# Lenz-Jensen screening for an Sb ion striking a Si atom

## Problem

I want the closest approach of an Sb ion and a Si atom in a head-on collision, with a screening function that I derive from a trial electron density.

**Data.**

| Quantity | Sb (projectile, 1) | Si (target, 2) |
|---|---|---|
| Atomic number $Z$ | 51 | 14 |
| Isotope mass $M$ | 120.904 amu | 27.977 amu |

- The laboratory energies are 20 keV, 100 keV and 200 keV. The Si atom is initially at rest.
- The trial density of a neutral atom is proportional to $e^{-y}(1+cy)^3/y^3$, with $y=k\sqrt r$ and $c=$ 0.265.

**Tasks.**

1. Derive the screening function $\varphi(y)$ and its coefficients.
2. Fix the length scale $1/k^2$ by minimising the Thomas-Fermi energy at this $c$.
3. Count the electrons that the resulting Sb atom holds within 0.5 Å of its nucleus.
4. Find the closest approach at each energy, and the force at closest approach for 100 keV.

**Conventions and premises.** I use SI units, $e>0$, and a number density $n(r)$ of electrons, so that their charge density is $-en$. The atom is spherical and neutral with a point nucleus. Its electrostatic potential is

$$\Phi(r)=\frac{Ze}{4\pi\varepsilon_0 r}\,\varphi ,\qquad \varphi(0)=1,\qquad \varphi(\infty)=0 .$$

The collision is Newtonian, elastic and confined to the two atoms. The pair potential is a model, stated in step 5.

## Solution

### 1. Poisson's equation in the variable $y$

Away from the nucleus, Poisson's equation reads $\nabla^2\Phi=en/\varepsilon_0$. For a spherical potential $\nabla^2\Phi=(1/r)\,d^2(r\Phi)/dr^2$, so

$$\frac{d^2\varphi}{dr^2}=\frac{4\pi r\,n(r)}{Z}.$$

Both sides have the unit of an inverse length squared. I write the density with a prefactor $n_0$,

$$n=n_0\,\frac{e^{-y}(1+cy)^3}{y^3},\qquad r=\frac{y^2}{k^2},\qquad \frac{d}{dr}=\frac{k^2}{2y}\frac{d}{dy}.$$

The second derivative becomes

$$\frac{d^2\varphi}{dr^2}=\frac{k^4}{4y}\frac{d}{dy}\left(\frac1y\frac{d\varphi}{dy}\right).$$

Inserting the density and multiplying by $4y/k^4$ cancels every power of $y$ outside the cube:

$$\frac{d}{dy}\left(\frac1y\frac{d\varphi}{dy}\right)=A\,e^{-y}(1+cy)^3,\qquad A=\frac{16\pi n_0}{Zk^6}.$$

Two integrations of a polynomial times $e^{-y}$ remain.

### 2. The two integrations

**First integration.** The field must vanish at infinity, so I integrate from $y$ to $\infty$. Repeated integration by parts replaces the cube by the sum of itself and its derivatives:

$$\frac1y\frac{d\varphi}{dy}=-A\,e^{-y}P(y),$$

$$P(y)=(1+cy)^3+3c(1+cy)^2+6c^2(1+cy)+6c^3 .$$

Ordered by powers,

$$P=(1+3c+6c^2+6c^3)+(3c+6c^2+6c^3)\,y+(3c^2+3c^3)\,y^2+c^3y^3 .$$

**Second integration.** With $\varphi(\infty)=0$,

$$\varphi(y)=A\int_y^\infty t\,e^{-t}P(t)\,dt=A\,e^{-y}\left(q_0+q_1y+q_2y^2+q_3y^3+q_4y^4\right).$$

The bracket is the sum of $yP(y)$ and all its derivatives. If $p_j$ is the coefficient of $y^j$ in $P$, then $q_4=p_3$ and $q_j=p_{j-1}+(j+1)q_{j+1}$ for $j=3,2,1$. The constant term is $q_0=q_1$, because $yP$ has no constant term. Working downwards:

- $q_4=c^3$
- $q_3=3c^2+3c^3+4c^3=3c^2+7c^3$
- $q_2=3c+6c^2+6c^3+3q_3=3c+15c^2+27c^3$
- $q_1=1+3c+6c^2+6c^3+2q_2=1+9c+36c^2+60c^3$

I call the last sum $D$. The condition $\varphi(0)=1$ gives $A=1/D$, and the equality $q_0=q_1$ makes the coefficient of $y$ equal to one. Hence

$$\boxed{\varphi=e^{-y}\left(1+y+b_2y^2+b_3y^3+b_4y^4\right)}$$

$$b_2=\frac{3c+15c^2+27c^3}{D},\qquad b_3=\frac{3c^2+7c^3}{D},\qquad b_4=\frac{c^3}{D}.$$

For $c=$ 0.265 I get $D=$ 7.0297 and

| Coefficient | Value |
|---|---|
| $b_2$ | 0.3344 |
| $b_3$ | 0.0485 |
| $b_4$ | 0.002647 |

**Charge check.** From $A=1/D$ the density prefactor is $n_0=Zk^6/(16\pi D)$, an inverse volume. The number of electrons is then

$$\int_0^\infty4\pi r^2n\,dr=\frac{Z}{2D}\int_0^\infty y^2e^{-y}(1+cy)^3\,dy=\frac{Z}{2D}\,(2+18c+72c^2+120c^3)=Z .$$

The condition at the nucleus and the neutrality of the atom therefore give the same normalisation.

**Potential check.** I can also add the potentials of spherical shells. Shells inside $r$ act as a point charge at the centre, and each shell outside contributes its constant interior potential. This gives

$$\varphi(y)=1-\frac1{2D}\left[\int_0^y t^2e^{-t}(1+ct)^3dt+y^2\int_y^\infty e^{-t}(1+ct)^3dt\right].$$

At $y=2$ the shell sum is 0.64528 and the boxed formula gives 0.64528.

**Near the nucleus.** The factor $e^{-y}$ alone would give a term linear in $y$, hence in $\sqrt r$. The polynomial cancels it:

$$\varphi=1-\left(\tfrac12-b_2\right)y^2+O(y^3).$$

Since $y^2=k^2r$, the electrons contribute the finite potential $-Ze\,k^2(\tfrac12-b_2)/(4\pi\varepsilon_0)$ at the nucleus.

### 3. The length scale from the Thomas-Fermi energy

The density still contains the free scale $k$. I take the Thomas-Fermi energy without exchange, whose kinetic part is

$$T=\frac{3}{10}(3\pi^2)^{2/3}\frac{\hbar^2}{m_e}\int n^{5/3}\,d^3r .$$

I define the length $a$ by

$$\frac{\hbar^2}{2m_e}\left(\frac{3\pi^2Z}{4\pi a^3}\right)^{2/3}=\frac{Ze^2}{4\pi\varepsilon_0a},\qquad\text{so}\qquad a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{Z^{1/3}},$$

where $a_0$ is the Bohr radius. With $x=r/a$, Poisson's equation is $n=Z\varphi_{xx}/(4\pi a^3x)$, and a subscript $x$ denotes a derivative. The kinetic energy becomes

$$T=\frac{Z^2e^2}{4\pi\varepsilon_0a}\;\frac35\int_0^\infty x^{1/3}\varphi_{xx}^{5/3}\,dx .$$

For the potential energy, an electron at $r$ has the energy $-Ze^2/(4\pi\varepsilon_0r)$ in the field of the nucleus and $+Ze^2(1-\varphi)/(4\pi\varepsilon_0r)$ in the field of the cloud. The second enters with a factor $\tfrac12$, since each pair is counted once. Their sum is

$$U=-\frac{Z^2e^2}{4\pi\varepsilon_0a}\;\frac12\int_0^\infty\varphi_{xx}(1+\varphi)\,dx .$$

I now set $y^2=sx$, which means $k^2=s/a$ with a pure number $s$. The result of step 1 gives

$$\varphi_{xx}=\frac{s^2}{4D}\,\frac{e^{-y}(1+cy)^3}{y}.$$

With $dx=2y\,dy/s$, the energy is a quadratic function of $s$:

$$T+U=\frac{Z^2e^2}{4\pi\varepsilon_0a}\left(\frac35\,\tau s^2-\frac12\,w s\right),$$

$$\tau=\frac{2}{(4D)^{5/3}}\int_0^\infty e^{-5y/3}(1+cy)^5\,dy,$$

$$w=\frac1{2D}\int_0^\infty e^{-y}(1+cy)^3\left[1+\varphi(y)\right]dy .$$

Since $\tau>0$, the stationary point is a minimum. It lies at

$$s=\frac{5w}{12\tau}.$$

The integrals are $\tau=$ 0.01214 and $w=$ 0.2815, so $s=$ 9.660. Thus

$$y=\sqrt{s\,r/a}.$$

Neither integral contains $Z$, so the same number $s$ holds for every neutral atom described by this density and this energy functional.

At the minimum $2T=-U$. I evaluated both integrals directly over $x$ with the value of $s$ found above. In units of $Z^2e^2/(4\pi\varepsilon_0a)$ they give $2T=$ 1.3595 and $-U=$ 1.3595.

### 4. The electron cloud of the Sb atom

For Sb the Thomas-Fermi length is $a=$ 0.126 Å. The number of electrons inside a sphere of radius $r$ follows from Poisson's equation and one integration by parts:

$$N(r)=Z\int_0^r r'\frac{d^2\varphi}{dr'^2}\,dr'=Z\left[1-\varphi+r\frac{d\varphi}{dr}\right].$$

The first integration in step 2 supplies the derivative,

$$r\frac{d\varphi}{dr}=\frac y2\frac{d\varphi}{dy}=-\frac{y^2e^{-y}P(y)}{2D}.$$

At $r=$ 0.5 Å I have $y=$ 6.18. The formula gives $N=$ 40.1 electrons out of 51. This count belongs to the free model atom.

### 5. The pair potential

For the collision I adopt the screened Coulomb model

$$V(r)=\frac{B}{r}\,\varphi\!\left(\sqrt{s\,r/a_{12}}\right),\qquad B=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},$$

with Firsov's screening length

$$a_{12}=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\left(Z_1^{1/2}+Z_2^{1/2}\right)^{2/3}}.$$

The use of the atomic function $\varphi$ with this pair length is a premise of the model. The data give

- $B=$ 10.3 keV Å
- $a_{12}=$ 0.0954 Å

The expansion near the nucleus turns into

$$V(r)=\frac Br-\frac{Bs}{a_{12}}\left(\tfrac12-b_2\right)+O(r^{1/2}).$$

At small separation the screening lowers the Coulomb energy by a constant, here 172 keV, to leading order.

### 6. The closest approach

Let $E$ be the laboratory energy. The target is at rest, so the relative speed is the projectile speed $v$. With the reduced mass $M_1M_2/(M_1+M_2)$, the energy of relative motion is

$$E_c=\frac12\,\frac{M_1M_2}{M_1+M_2}\,v^2=\frac{M_2}{M_1+M_2}\,E .$$

In a head-on collision the relative velocity vanishes at the closest approach $r_m$. Energy conservation therefore requires $V(r_m)=E_c$. With $r=a_{12}y^2/s$ this becomes an equation between pure numbers:

$$\frac{s\,\varphi(y_m)}{y_m^2}=\varepsilon,\qquad \varepsilon=\frac{E_ca_{12}}{B},\qquad r_m=\frac{a_{12}y_m^2}{s}.$$

The function $\varphi$ is positive, and step 2 gives $d\varphi/dy<0$ for $y>0$. The left side therefore falls steadily from infinity to zero, and there is one root for each energy.

For 100 keV the steps are:

- $E_c=$ 18.8 keV
- $\varepsilon=$ 0.174
- $y_m=$ 3.894
- $r_m=$ 0.150 Å

Inserting this distance in $V$ returns 18.8 keV, equal to $E_c$.

The three energies give the following distances. The last column is the distance $B/E_c$ for bare nuclei, obtained by setting $\varphi=1$.

| $E$ (keV) | $E_c$ (keV) | $\varphi(y_m)$ | $r_m$ (Å) | $B/E_c$ (Å) |
|---|---|---|---|---|
| 20 | 3.76 | 0.110 | 0.300 | 2.74 |
| 100 | 18.8 | 0.274 | 0.150 | 0.547 |
| 200 | 37.6 | 0.379 | 0.104 | 0.274 |

The energy equation also gives $r_m=\varphi(y_m)\,B/E_c$. The third column is thus the factor by which screening shortens the closest approach.

How does the effect of screening on the closest approach change with the beam energy? The plot shows $r_m$ and the bare-nuclei distance $B/E_c$ against the laboratory energy $E$ for a head-on collision of Sb with Si, with $c=$ 0.265 held fixed. Both distances fall as the energy rises, but the screened one falls more slowly, so the two curves draw together on the logarithmic scale.

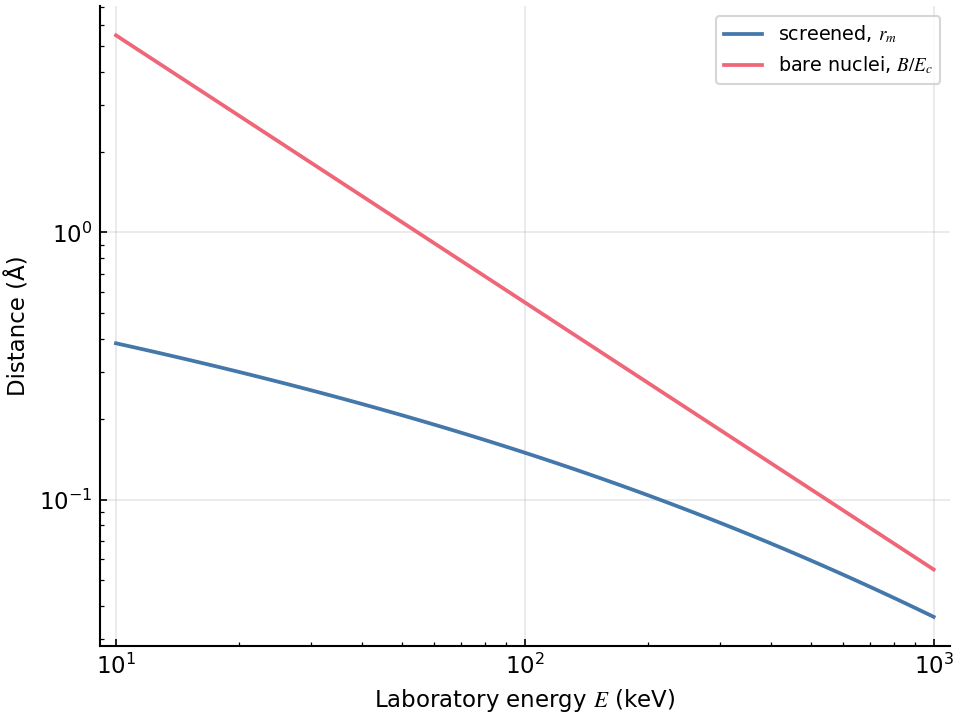

### 7. The force at closest approach

Differentiating $V$ and using the derivative from step 4, I get the repulsive force

$$F(r)=-\frac{dV}{dr}=\frac{B}{r^2}\left[\varphi(y)+\frac{y^2e^{-y}P(y)}{2D}\right].$$

Both terms in the bracket are positive, so the force is repulsive at every separation. At 100 keV its value at $r_m$ is 253 keV/Å.

This force also tells me how the closest approach responds to the beam energy. Differentiating $V(r_m)=E_c$ gives

$$\frac{dr_m}{dE}=-\frac{M_2}{M_1+M_2}\,\frac1{F(r_m)} .$$

At 100 keV the slope is −7.43 × 10⁻⁴ Å per keV of laboratory energy.

## Result

The trial density gives $\varphi=e^{-y}(1+y+b_2y^2+b_3y^3+b_4y^4)$ with $b_2=$ 0.3344, $b_3=$ 0.0485 and $b_4=$ 0.002647. The Thomas-Fermi energy fixes $y^2=s\,r/a$ with $s=$ 9.660. With Firsov's pair length, a head-on Sb ion of 100 keV approaches the Si nucleus to 0.150 Å in this model.